\section*{Plane-wave cutoff and multigrid mapping in a Gaussian-and-plane-wave Coulomb build}

\textbf{Problem.} A periodic electron density is expanded in products of Gaussian basis functions, and its Hartree potential is computed in plane waves.
(a) Find the cutoff that a product of exponent $p$ needs at tolerance $\varepsilon$.
(b) Find how many grid spacings its radius spans on a grid matched to it.
(c) Map all products onto a ladder of grids and construct the Coulomb matrix.
(d) Derive the scaling of the cost with the number of atoms $N$.
(e) Evaluate the grids for a model of rutile TiO$_2$ with semicore Ti.

\subsection*{Premises and conventions}

Hartree atomic units are used. A plane wave $e^{i\mathbf G\cdot\mathbf r}$ has kinetic energy $G^2/2$, so a cutoff wave number $G_c$ corresponds to $G_c^2/2$ hartree, or $G_c^2$ rydberg.

\begin{enumerate}
\item[P1.] The periodic cell has orthogonal edges $\ell_1,\ell_2,\ell_3$ and volume $\Omega$, and contains $N$ atoms. No two atoms are closer than a fixed distance $d$, and $\Omega/N$ stays bounded as $N$ grows.
\item[P2.] The real basis functions $\phi_\mu$ are contractions of atom-centred Gaussians, summed over all lattice translations $\mathbf T$ ($\Gamma$-point sampling). Each atom carries at most $b$ primitives, with exponents between $\alpha_{\min}$ and $\alpha_{\max}$; these three numbers are independent of $N$. The primitives are of $s$ type, except in Step 7. The density matrix $D_{\mu\nu}$ is given.
\item[P3.] A Gaussian factor is discarded where it has fallen to a fraction $\varepsilon$ of its maximum or below. The tolerance $0<\varepsilon<1$ is independent of $N$, and $L=\ln(1/\varepsilon)$.
\item[P4.] Each cell edge satisfies $\ell_i\ge\sqrt{L/(2\alpha_{\min})}$.
\item[P5.] A fast Fourier transform (FFT) on $M$ points costs $O(M\log M)$ operations.
\end{enumerate}

The Fourier convention for a periodic function is
\begin{equation}
f(\mathbf r)=\sum_{\mathbf G}f(\mathbf G)\,e^{i\mathbf G\cdot\mathbf r},\qquad
f(\mathbf G)=\frac1\Omega\int_\Omega f(\mathbf r)\,e^{-i\mathbf G\cdot\mathbf r}\,d^3r ,
\end{equation}
where $G_i$ is an integer multiple of $2\pi/\ell_i$.

\subsection*{(a) The cutoff}

\textbf{Step 1. The density is a sum of Gaussians.} Take primitives of exponents $\alpha$ and $\beta$ centred at $\mathbf A$ and $\mathbf B$. Completing the square in the exponent gives
\begin{equation}
e^{-\alpha|\mathbf r-\mathbf A|^2}e^{-\beta|\mathbf r-\mathbf B|^2}=\kappa\,e^{-p|\mathbf r-\mathbf P|^2},
\end{equation}
with
\begin{equation}\label{eq:prod}
p=\alpha+\beta,\qquad \mathbf P=\frac{\alpha\mathbf A+\beta\mathbf B}{p},\qquad
\kappa=\exp\Big(-\frac{\alpha\beta}{p}|\mathbf A-\mathbf B|^2\Big).
\end{equation}
The product exponents therefore lie between $p_{\min}=2\alpha_{\min}$ and $p_{\max}=2\alpha_{\max}$. Let $t$ label a pair of primitives, the first in the home cell and the second in any cell. The density $n=\sum_{\mu\nu}D_{\mu\nu}\phi_\mu\phi_\nu$ becomes
\begin{equation}\label{eq:dens}
n(\mathbf r)=\sum_t D_{\mu_t\nu_t}\,c_t\,g_t(\mathbf r),\qquad
g_t(\mathbf r)=\sum_{\mathbf T}e^{-p_t|\mathbf r-\mathbf P_t-\mathbf T|^2},
\end{equation}
where $c_t$ is $\kappa$ times the two contraction coefficients, normalisation included.

\textbf{Step 2. Transform of one product.} Define $I(G)=\int_{-\infty}^{\infty}e^{-px^2}e^{-iGx}dx$. Differentiate under the integral, write $xe^{-px^2}=-(2p)^{-1}\,d(e^{-px^2})/dx$, and integrate by parts. The boundary terms vanish, which leaves
\begin{equation}
\frac{dI}{dG}=-\frac{G}{2p}\,I,\qquad I(0)=\sqrt{\frac\pi p},\qquad\text{so}\qquad
I(G)=\sqrt{\frac\pi p}\;e^{-G^2/4p}.
\end{equation}
The sum over $\mathbf T$ in Eq.~\eqref{eq:dens} turns the integral over the cell into one over all space, which factorises into three such integrals. With the label $t$ dropped,
\begin{equation}\label{eq:ft}
g(\mathbf G)=\frac1\Omega\Big(\frac\pi p\Big)^{3/2}e^{-G^2/4p}\,e^{-i\mathbf G\cdot\mathbf P}.
\end{equation}
The centre enters through a phase, so $|g(\mathbf G)|/g(\mathbf 0)=e^{-G^2/4p}$ wherever the product lies.

\textbf{Step 3. The two truncations.} By P3 the plane-wave expansion ends where $e^{-G_c^2/4p}=\varepsilon$. Hence
\begin{equation}\label{eq:cut}
G_c=2\sqrt{pL},\qquad
\boxed{E_{\rm cut}=\tfrac12G_c^2=2p\ln(1/\varepsilon)\ \text{hartree}.}
\end{equation}
In real space the product ends where $e^{-pr_c^2}=\varepsilon$, at the radius
\begin{equation}\label{eq:rad}
r_c=\sqrt{L/p}.
\end{equation}
Premise P4 thus states that no radius exceeds a cell edge.

\textbf{Step 4. What the truncations discard.} Consider an isolated Gaussian of unit charge, $(p/\pi)^{3/2}e^{-pr^2}$. The substitution $x=\sqrt p\,r$ and one integration by parts give the charge outside $r_c$:
\begin{equation}\label{eq:dq}
\delta_Q=\frac4{\sqrt\pi}\int_{\sqrt L}^\infty x^2e^{-x^2}dx
=2\varepsilon\sqrt{\frac L\pi}+\operatorname{erfc}\sqrt L .
\end{equation}
The Coulomb self-energy of the whole Gaussian is
\begin{equation}
E_{\rm self}=\frac12\int\frac{d^3G}{(2\pi)^3}\,\frac{4\pi}{G^2}\,e^{-G^2/2p}
=\frac1\pi\int_0^\infty e^{-G^2/2p}\,dG=\sqrt{\frac p{2\pi}} .
\end{equation}
The fraction of it carried by $G>G_c$ is
\begin{equation}\label{eq:de}
\delta_E=\operatorname{erfc}\frac{G_c}{\sqrt{2p}}=\operatorname{erfc}\sqrt{2L}\le\varepsilon^2,
\end{equation}
by the inequality $\operatorname{erfc}x\le e^{-x^2}$ for $x\ge0$. Neither $\delta_Q$ nor $\delta_E$ contains $p$. One tolerance therefore fixes the same fractional losses for tight and for diffuse products.

\subsection*{(b) The matched grid}

\textbf{Step 5. Sampling and aliasing.} Divide edge $i$ into $m_i$ intervals of length $h_i=\ell_i/m_i$. This gives $M=m_1m_2m_3$ points $\mathbf r_j$, and evaluating a product on them is called collocation. The average $M^{-1}\sum_je^{i(\mathbf G'-\mathbf G)\cdot\mathbf r_j}$ is a product of three geometric sums. It equals one if $\mathbf G'-\mathbf G$ is a vector $\mathbf Q$ with components $Q_i=2\pi s_i/h_i$, $s_i$ integer, and zero otherwise. Inserting the Fourier series of $g$ into its discrete transform therefore yields
\begin{equation}\label{eq:alias}
\bar g(\mathbf G)\equiv\frac1M\sum_jg(\mathbf r_j)\,e^{-i\mathbf G\cdot\mathbf r_j}
=\sum_{\mathbf Q}g(\mathbf G+\mathbf Q).
\end{equation}
The grid cannot distinguish wave vectors that differ by some $\mathbf Q$, and it represents those in the box $|G_i|<\pi/h_i$ without duplication. The sphere $G<G_c$ fits into this box when
\begin{equation}\label{eq:nyq}
h_i\le\pi/G_c .
\end{equation}

This condition also bounds the terms with $\mathbf Q\ne\mathbf 0$, the aliases. For $\mathbf G$ in the box, the numbers $|G_i+2\pi s_i/h_i|$ with $s_i\neq0$, arranged in ascending order, are at least $G_c,2G_c,3G_c,\dots$. Their Gaussian factors add up to at most
\begin{equation}
\sigma=\sum_{u=1}^\infty\varepsilon^{u^2}\le\frac{\varepsilon}{1-\varepsilon^3},
\end{equation}
where $u^2\ge3u-2$ for integer $u$ has been used to compare with a geometric series. The factor with $s_i=0$ is at most one. The sum of the moduli in Eq.~\eqref{eq:alias} factorises over the three directions, so for the Gaussian before its truncation at $r_c$
\begin{equation}\label{eq:abound}
\frac{|\bar g(\mathbf G)-g(\mathbf G)|}{g(\mathbf 0)}\le(1+\sigma)^3-1=3\varepsilon+O(\varepsilon^2).
\end{equation}
At $\mathbf G=\mathbf 0$ the six nearest aliases lie at distances of at least $2G_c$. The relative aliasing error of the charge is therefore at most $6\varepsilon^4+O(\varepsilon^8)$.

\textbf{Step 6. The radius in grid spacings.} A grid is matched to $p$ if it has the largest spacing allowed by Eq.~\eqref{eq:nyq}, namely $h=\pi/G_c=\pi/(2\sqrt{pL})$. Dividing Eq.~\eqref{eq:rad} by this spacing gives
\begin{equation}\label{eq:span}
\boxed{\frac{r_c}{h}=\sqrt{\frac Lp}\;\frac{2\sqrt{pL}}{\pi}=\frac2\pi\ln(1/\varepsilon).}
\end{equation}
The exponent cancels because both lengths scale as $p^{-1/2}$. Averaged over the position of the centre, the number of grid points in the sphere is its volume divided by the volume per point:
\begin{equation}\label{eq:pts}
\mathcal N=\frac{4\pi r_c^3}{3h_1h_2h_3},\qquad
\mathcal N_{\rm matched}=\frac{4\pi}3\Big(\frac{2L}\pi\Big)^3=\frac{32L^3}{3\pi^2}.
\end{equation}
On a single grid matched to $p_{\max}$, a product of exponent $p$ would instead cover $(p_{\max}/p)^{3/2}\,\mathcal N_{\rm matched}$ points.

\textbf{Step 7. Higher angular momentum.} Let the primitives carry polynomial prefactors of bounded degree. Expanded about $\mathbf P$, a product is a finite sum of terms proportional to $f(\sqrt p\,(\mathbf r-\mathbf P))$, where $f(\mathbf x)$ is a monomial times $e^{-|\mathbf x|^2}$. A change of variable shows that the transform of such a term over all space is
\begin{equation}
p^{-3/2}\,\tilde f(\mathbf G/\sqrt p)\,e^{-i\mathbf G\cdot\mathbf P},\qquad
\tilde f(\mathbf q)=\int f(\mathbf x)\,e^{-i\mathbf q\cdot\mathbf x}\,d^3x .
\end{equation}
Each power of a coordinate in $f$ acts as a derivative with respect to $\mathbf q$, so $\tilde f$ is a polynomial times $e^{-q^2/4}$. There are finitely many functions $f$, and none contains $p$. Hence there is a number $L'$, fixed by $\varepsilon$ and the largest degree, such that every $|f|$ is below $\varepsilon$ times its maximum for $|\mathbf x|^2>L'$, and likewise every $|\tilde f|$ for $q^2>4L'$. Equations~\eqref{eq:cut}, \eqref{eq:rad} and \eqref{eq:span} then hold term by term with $L'$ in place of $L=\ln(1/\varepsilon)$, and $p$ still cancels from $r_c/h$.

\subsection*{(c) Multigrid mapping and the Coulomb matrix}

\textbf{Step 8. The ladder.} Choose a ratio $\xi>1$ and define levels $k=1,2,\dots$, the first being the finest:
\begin{equation}\label{eq:ladder}
p_k=\frac{p_{\max}}{\xi^{k-1}},\qquad E_k=2p_kL,\qquad G_k=\sqrt{2E_k},\qquad
m_{k,i}=\Big\lceil\frac{\ell_iG_k}{\pi}\Big\rceil .
\end{equation}
Level $k$ has spacings $h_{k,i}=\ell_i/m_{k,i}\le\pi/G_k$ and $M_k=m_{k,1}m_{k,2}m_{k,3}$ points. Assign each product to the coarsest level with $E_k\ge2pL$. This means $p_k/\xi<p\le p_k$, or
\begin{equation}\label{eq:level}
k(p)=1+\Big\lfloor\frac{\ln(p_{\max}/p)}{\ln\xi}\Big\rfloor .
\end{equation}
The number of levels is $k(p_{\min})$, which is independent of $N$. On its own level every product satisfies Eq.~\eqref{eq:nyq}, and hence Eq.~\eqref{eq:abound}.

The rounding in Eq.~\eqref{eq:ladder} gives $G_k/\pi\le1/h_{k,i}<G_k/\pi+1/\ell_i$. Multiply by $r_c$, and use $r_cG_k=2L\sqrt{p_k/p}$, $1\le p_k/p<\xi$ and $r_c\le\ell_i$. The result is
\begin{equation}\label{eq:window}
\frac{2L}{\pi}\le\frac{r_c}{h_{k,i}}<\sqrt\xi\,\frac{2L}{\pi}+1 .
\end{equation}
Both limits are independent of the exponent and of the size of the cell.

\textbf{Step 9. Density and Hartree potential.} Collocate each product on its own level, within its radius. The sum of the terms of Eq.~\eqref{eq:dens} assigned to level $k$ is a grid function $n_k(\mathbf r_j)$. Transform each level by one FFT, keep its coefficients with $G<G_k$, and add the levels:
\begin{equation}\label{eq:merge}
n(\mathbf G)=\sum_{k:\;G<G_k}\frac1{M_k}\sum_jn_k(\mathbf r_j)\,e^{-i\mathbf G\cdot\mathbf r_j}.
\end{equation}
Here $j$ runs over the points of level $k$. All levels belong to the same cell and share the same reciprocal lattice, so the addition needs no interpolation.

Let a uniform neutralising background remove the $\mathbf G=\mathbf 0$ component, and set $V(\mathbf 0)=0$. Poisson's equation $\nabla^2V=-4\pi n$ for the remaining components, and Parseval's theorem for $E_H=\frac12\int_\Omega nV\,d^3r$, give
\begin{equation}\label{eq:hartree}
V(\mathbf G)=\frac{4\pi\,n(\mathbf G)}{G^2},\qquad
E_H=2\pi\Omega\sum_{0<G<G_1}\frac{|n(\mathbf G)|^2}{G^2}.
\end{equation}

\textbf{Step 10. The Coulomb matrix.} Define $V_{\mu\nu}=\partial E_H/\partial D_{\mu\nu}$, treating the elements of $D$ as independent. Since the density is real, $n(-\mathbf G)=n(\mathbf G)^*$, and varying Eq.~\eqref{eq:hartree} gives $\delta E_H=\Omega\sum_{\mathbf G}V(\mathbf G)^*\,\delta n(\mathbf G)$. Insert Eq.~\eqref{eq:merge} and exchange the sums:
\begin{equation}
\delta E_H=\sum_k\frac\Omega{M_k}\sum_jV_k(\mathbf r_j)\,\delta n_k(\mathbf r_j),\qquad
V_k(\mathbf r_j)=\sum_{G<G_k}V(\mathbf G)\,e^{i\mathbf G\cdot\mathbf r_j}.
\end{equation}
The complex conjugation has been dropped because $V_k$ is real. Each $V_k$ is obtained by one inverse FFT. By Eq.~\eqref{eq:dens}, $n_k$ is linear in $D$, so
\begin{equation}\label{eq:matrix}
V_{\mu\nu}=\sum_{t\in(\mu\nu)}c_t\,\frac{\Omega}{M_{k(p_t)}}\sum_jV_{k(p_t)}(\mathbf r_j)\,g_t(\mathbf r_j).
\end{equation}
The outer sum covers the products belonging to $\phi_\mu\phi_\nu$. The inner sum covers the points on which that product was collocated. Equation~\eqref{eq:matrix} is thus the derivative of the discretised energy, and it visits as many points as the collocation does.

\subsection*{(d) Cost}

\textbf{Step 11. Number of products.} By P3 a pair is kept if $\kappa>\varepsilon$. In Eq.~\eqref{eq:prod}, $\alpha\beta/p=(1/\alpha+1/\beta)^{-1}\ge\alpha_{\min}/2$. A kept pair therefore has
\begin{equation}
|\mathbf A-\mathbf B|<R_{\max}=\sqrt{2L/\alpha_{\min}} .
\end{equation}
Surround every atom within $R_{\max}$ of a given atom, periodic images included, by a sphere of radius $d/2$. By P1 these spheres do not overlap, and they lie inside a sphere of radius $R_{\max}+d/2$. Comparison of the volumes limits their number to
\begin{equation}
z=(1+2R_{\max}/d)^3 .
\end{equation}
At most $b^2zN$ products remain. They are found in $O(N)$ operations by sorting the atoms into bins of fixed size and searching the bins within $R_{\max}$ of each atom.

\textbf{Step 12. Collocation and integration.} The sphere of a product contains at most $2r_c/h_{k,i}+1$ grid points along direction $i$. By Eq.~\eqref{eq:window}, the total number $W$ of point evaluations in the collocation obeys
\begin{equation}\label{eq:work}
W\le b^2zN\Big(\frac{4\sqrt\xi\,L}{\pi}+3\Big)^3=O(N).
\end{equation}
The same bound holds for Eq.~\eqref{eq:matrix}. The screening of pairs makes the number of products linear in $N$, and the ladder makes the bound on the work per product independent of its exponent.

\textbf{Step 13. The Hartree solve.} Every level in use has $p_k\ge p_{\min}$. With P4 this gives $\ell_iG_k/\pi\ge2L/\pi$, so rounding up increases a point count by less than the factor $\eta=1+\pi/(2L)$. Since $G_k^3=G_1^3\,\xi^{-3(k-1)/2}$, a geometric series bounds the total:
\begin{equation}\label{eq:total}
\sum_kM_k<\frac{\eta^3}{1-\xi^{-3/2}}\,\frac{\Omega G_1^3}{\pi^3},\qquad
\frac{\Omega G_1^3}{\pi^3}=\frac{8\Omega\,(p_{\max}L)^{3/2}}{\pi^3}\le M_1 .
\end{equation}
By P1 the right-hand side of the first inequality is $O(N)$. Adding the levels and dividing by $G^2$ therefore cost $O(N)$. By P5, the two FFTs per level cost $O(\sum_kM_k\log M_k)=O(N\log N)$. Under P1--P5, for a given density matrix,
\begin{equation}
\boxed{\text{collocation and integration: }O(N),\qquad\text{Hartree solve: }O(N\log N).}
\end{equation}

\subsection*{(e) Rutile TiO$_2$ with semicore Ti}

The tetragonal cell has $a=4.59308$~\AA{} and $c=2.95889$~\AA{} (compiled values at 295~K, Burdett 1987). Take a supercell of $4\times4\times6$ cells, with $\ell_1=\ell_2=34.7$~bohr and $\ell_3=33.5$~bohr. Choose $\varepsilon=10^{-6}$ and $\xi=3$.

The basis is a model of $s$-type primitives with assumed exponents: $8$~bohr$^{-2}$ for the tight primitive of the Ti semicore shell, and $2.5$, $0.6$ and $0.15$~bohr$^{-2}$ for the valence functions of Ti and O. The cutoffs and point counts below are those of this model.

The tolerance gives $L=13.82$, and the semicore product has $p_{\max}=16$~bohr$^{-2}$. Equation~\eqref{eq:cut} then gives
\begin{equation}
G_1=29.7\ \text{bohr}^{-1},\qquad E_1=442\ \text{hartree}=884\ \text{rydberg}.
\end{equation}
The matched spacing is $\pi/G_1=0.106$~bohr. The widest product has $r_c=6.79$~bohr, less than every edge, so P4 holds. Equation~\eqref{eq:level} calls for $4$ levels, and Eq.~\eqref{eq:ladder} gives their grids:

\begin{center}
\begin{tabular}{ccccc}
\hline
$k$ & $p_k$ (bohr$^{-2}$) & $E_k$ (hartree) & grid & $M_k$\\
\hline
1 & $16$ & $442$ & $329\times329\times318$ & $3.44 \times 10^{7}$\\
2 & $5.33$ & $147$ & $190\times190\times184$ & $6.64 \times 10^{6}$\\
3 & $1.78$ & $49.1$ & $110\times110\times106$ & $1.28 \times 10^{6}$\\
4 & $0.593$ & $16.4$ & $64\times64\times62$ & $2.54 \times 10^{5}$\\
\hline
\end{tabular}
\end{center}

All levels together hold $1.24$ times as many points as the finest, within the bound $\eta^3/(1-\xi^{-3/2})=1.71$ that follows from Eq.~\eqref{eq:total}.

On a matched grid, a radius spans $2L/\pi=8.80$ spacings and the sphere holds $2850$ points on average. For the product of each primitive with itself, Eqs.~\eqref{eq:rad}, \eqref{eq:level} and \eqref{eq:pts} give:

\begin{center}
\begin{tabular}{cccccc}
\hline
$p$ (bohr$^{-2}$) & level & $r_c$ (bohr) & $r_c/h_{k,1}$ & $\mathcal N$, own level & $\mathcal N$, level 1\\
\hline
$16$ & $1$ & $0.929$ & $8.81$ & $2860$ & $2860$\\
$5$ & $2$ & $1.66$ & $9.10$ & $3160$ & $1.64 \times 10^{4}$\\
$1.20$ & $3$ & $3.39$ & $10.8$ & $5190$ & $1.39 \times 10^{5}$\\
$0.300$ & $4$ & $6.79$ & $12.5$ & $8220$ & $1.11 \times 10^{6}$\\
\hline
\end{tabular}
\end{center}

The exponents differ by a factor of up to $53.3$, yet every $r_c/h_{k,1}$ lies between the limits $8.80$ and $16.2$ of Eq.~\eqref{eq:window}. For each product, Eqs.~\eqref{eq:dq} and \eqref{eq:de} give $\delta_Q=4.34 \times 10^{-6}$ and $\delta_E=1.05 \times 10^{-13}$. The fraction of charge outside the radius is thus larger than $\varepsilon$, and the fraction of self-energy beyond the cutoff is smaller than $\varepsilon^2$.

Without the semicore primitive, the model would need a finest cutoff of $138$~hartree. The semicore primitive raises this cutoff by a factor of $3.20$, and the size of the finest grid, before rounding, by a factor of $5.72$. With the ladder, the most diffuse product is collocated on $8220$ points on average instead of the $1.11 \times 10^{6}$ it would cover on that finest grid, a reduction by a factor of $136$.

The average number $\mathcal N$ of grid points per product, Eq.~\eqref{eq:pts}, is plotted against the exponent $p$ for this supercell, with $\varepsilon=10^{-6}$ and $\xi=3$. On the finest grid alone it grows as $p^{-3/2}$ towards the diffuse products. On the ladder it follows a sawtooth: apart from the rounding of the grids, it rises from $\mathcal N_{\rm matched}=2850$ by at most a factor $\xi^{3/2}=5.20$ and drops back each time the product passes to the next coarser level.

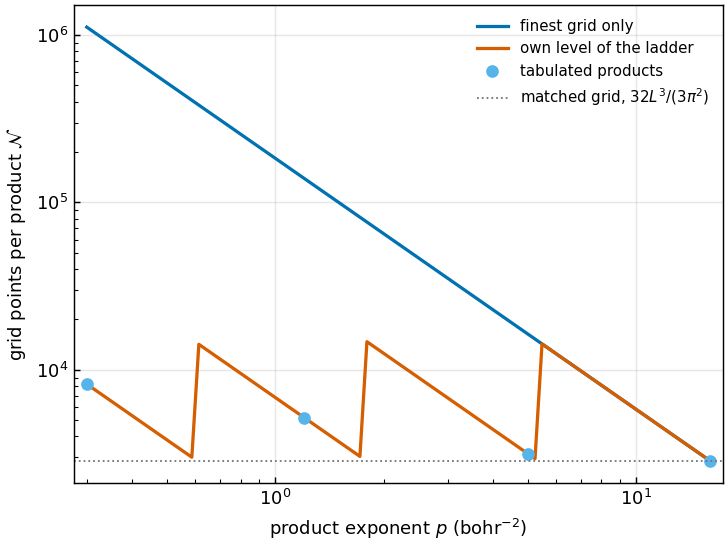

